A fixed Ge dose, pushed into silicon by an oxidising interface, can stay completely rejected for an unlimited time only if the interface speed v does not exceed D/Q. Here D is the interdiffusion coefficient and Q is the equivalent pure thickness of the dose.

On the meaning of Q and v. Take a planar interface on a semi-infinite crystal in which Si and Ge share lattice sites of constant density N. The depth z is measured from the moving interface into the crystal, and x(z,t) is the fraction of sites held by Ge. A dose Φ per unit area then has

Q = Φ/N = ∫ x dz,

with all depth integrals running from 0 to ∞. The speed v is that at which the crystal is consumed, not that at which the oxide thickens. The premises of all that follows are a constant v, a D independent of composition, depth and time, and a profile that vanishes at depth, with its gradient, fast enough for the integrals to converge. Complete rejection means that no Ge crosses z = 0.

On the origin of the exponential. Seen from the interface, the crystal streams toward smaller z at speed v. The Ge flux divided by N, and the conservation law, are

J = −D ∂x/∂z − vx,   ∂x/∂t = −∂J/∂z.   (1)

Complete rejection sets J = 0 at z = 0 and so conserves Q. In a steady state J is independent of z; since it vanishes at depth, it vanishes everywhere. Then dx/dz = −vx/D, and normalising to Q gives

x(z) = P exp(−z/ℓ),   ℓ = D/v,   P = Qv/D.   (2)

The Péclet number P is thus the Ge fraction that a steady state demands at the interface. A fraction cannot exceed 1, so this state requires

v ≤ v_c = D/Q.   (3)

On profiles that are not steady. Let m = (1/Q) ∫ zx dz be the mean depth of the Ge. Under complete rejection, (1) and an integration by parts give Q dm/dt = ∫ J dz = D x(0,t) − vQ, that is

dm/dt = v_c x(0,t) − v.   (4)

Relative to the crystal, the centre of the dose therefore advances at v_c x(0,t), which is at most v_c. A faster interface gains on it. But m cannot fall below Q/2, its value for a slab of pure Ge lying against the interface. Starting from a mean depth m₀, complete rejection at v > v_c must end no later than

t_max = (m₀ − Q/2)/(v − v_c).   (5)

So (3) is necessary for lasting rejection whatever the initial profile, while (5) leaves room for a short oxidation above v_c.

On the Ge that is lost. When rejection ends, Ge crosses the interface, either into a mixed oxide or as trapped, unoxidised Ge; conservation does not decide which. If the remainder settles into a steady profile, that profile again has J = 0 and decay length ℓ, with an interface fraction of at most 1. It holds an equivalent thickness of at most ℓ = Q/P. For P > 1 the fraction of the dose lost is therefore at least

f = 1 − 1/P.   (6)

On the reference case. Ge is implanted into Si at 10¹⁶ cm⁻² and oxidised in steam at 900 °C. Assume N = 5 × 10²² cm⁻³, D = 10⁻¹⁵ cm²/s, v = 0.02 nm/s and m₀ = 20 nm. All numerical results belong to this model. They start from Q = 2 nm, ℓ = 5 nm, v_c = 0.0500 nm/s and P = 0.400, so a steady profile exists.

The question. Change the dose, the steam pressure, the temperature or the implant depth, one at a time. Does P rise or fall, by how much, and is the limit P = 1 crossed?

On a larger dose. Reasoning: ℓ is set by the balance of drift and diffusion and does not contain Q. The steady profile keeps its shape and grows in height, so P rises in proportion to the dose and v_c falls in inverse proportion.

Calculation: twice the dose gives v_c = 0.0250 nm/s and P = 0.800, still below the limit. The limit is reached at Φ = ND/v = 2.50 × 10¹⁶ cm⁻². Four times the dose gives P = 1.60. Rejection then ends within 2130 s, and by (6) a final steady state has lost at least 37.5 % of the Ge, or 1.50 × 10¹⁶ cm⁻².

On a higher steam pressure. Assume that v is proportional to the pressure and that D is unaffected. Reasoning: v_c does not move, but the same dose is squeezed into a layer whose thickness varies as 1/v. The interface fraction must rise in proportion to the pressure.

Calculation: twice the pressure gives ℓ = 2.50 nm and P = 0.800. The limit is reached at 2.50 times the reference pressure. Four times the pressure gives P = 1.60, and rejection ends within 633 s. Since f depends on P alone, it is again 37.5 %, but this now amounts to 3.75 × 10¹⁵ cm⁻², a quarter of the least loss at fourfold dose.

On a different temperature. Assume Arrhenius laws, D ∝ exp(−E_D/kT) and v ∝ exp(−E_v/kT), with k Boltzmann's constant, T the absolute temperature, and assumed energies E_D = 4.5 eV and E_v = 2 eV. Reasoning: cooling slows the interface, but it also slows the escape of Ge. The process with the larger activation energy decides the sign, since

d ln P/dT = −(E_D − E_v)/(kT²).

With E_D > E_v, cooling raises P although the oxidation is slower; the opposite ordering would reverse the sign. At the reference temperature P rises by 2.1 % per kelvin of cooling. Holding this logarithmic slope over 50 K predicts a factor of 2.9, enough to cross the limit.

Calculation: with T₀ and P₀ the reference values,

P(T) = P₀ exp[((E_D − E_v)/k)(1/T − 1/T₀)].   (7)

At 850 °C, v has fallen to 0.414 of its reference value and D to 0.138. Hence P grows by a factor of 3.01 to 1.20, and f = 17 %. Heating to 950 °C instead speeds the interface by a factor of 2.25 and yet lowers P to 0.146. Setting P = 1 in (7) gives the critical temperature,

1/T_c = 1/T₀ − k ln P₀/(E_D − E_v),

which corresponds to 858 °C. Below it the model admits no lasting rejection. The same formula, with P₀ replaced by the value for the fourfold dose, shows that this dose needs at least 923 °C.

Temperature is varied in the plot, which shows P from (7) on a logarithmic scale for the reference dose and for twice and four times that dose, at the reference pressure and with E_D = 4.5 eV and E_v = 2 eV. Each curve falls on heating, and lasting rejection is possible only where it lies at or below P = 1. A larger dose lifts the curve without changing its shape, so the crossing moves from 858 °C for the reference dose to 923 °C for the fourfold dose.

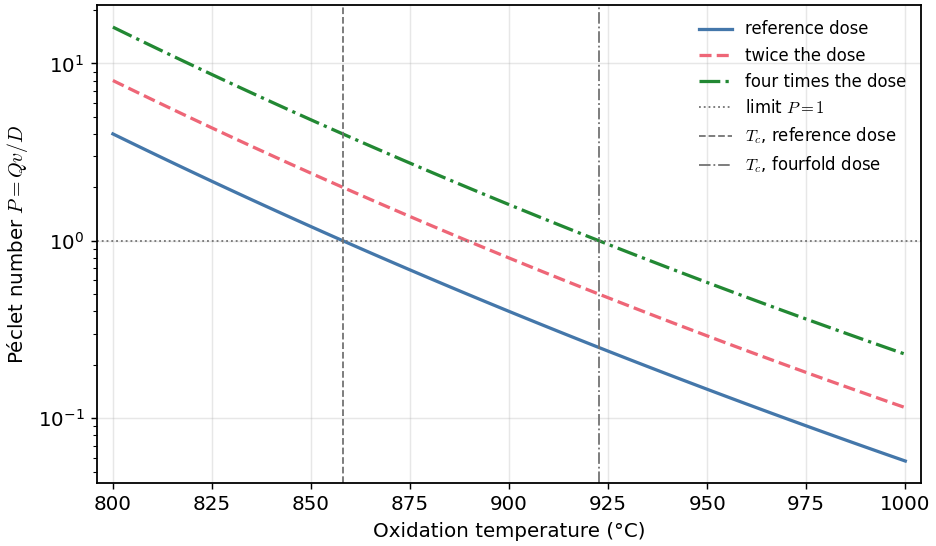

On a deeper implant. Reasoning: m₀ appears in neither (2) nor (3), so P, ℓ and v_c do not change. The interface has farther to travel, so the pile-up should be delayed by the extra depth divided by v.

Calculation: take P < 1 and a completely rejected profile that tends to (2), with its mean depth tending to that of (2), which is ℓ. Define the delay as τ = ∫ [1 − x(0,t)/P] dt, integrated from t = 0 to ∞. Because v_c P = v, equation (4) reads dm/dt = −v[1 − x(0,t)/P], and integration gives

τ = (m₀ − ℓ)/v.

The delay depends on the initial profile through its mean depth alone. Doubling m₀ to 40 nm raises τ from 750 s to 1750 s, an increase equal to the extra depth divided by v. At fourfold pressure the same doubling raises the bound (5) from 633 s to 1300 s and leaves f unchanged.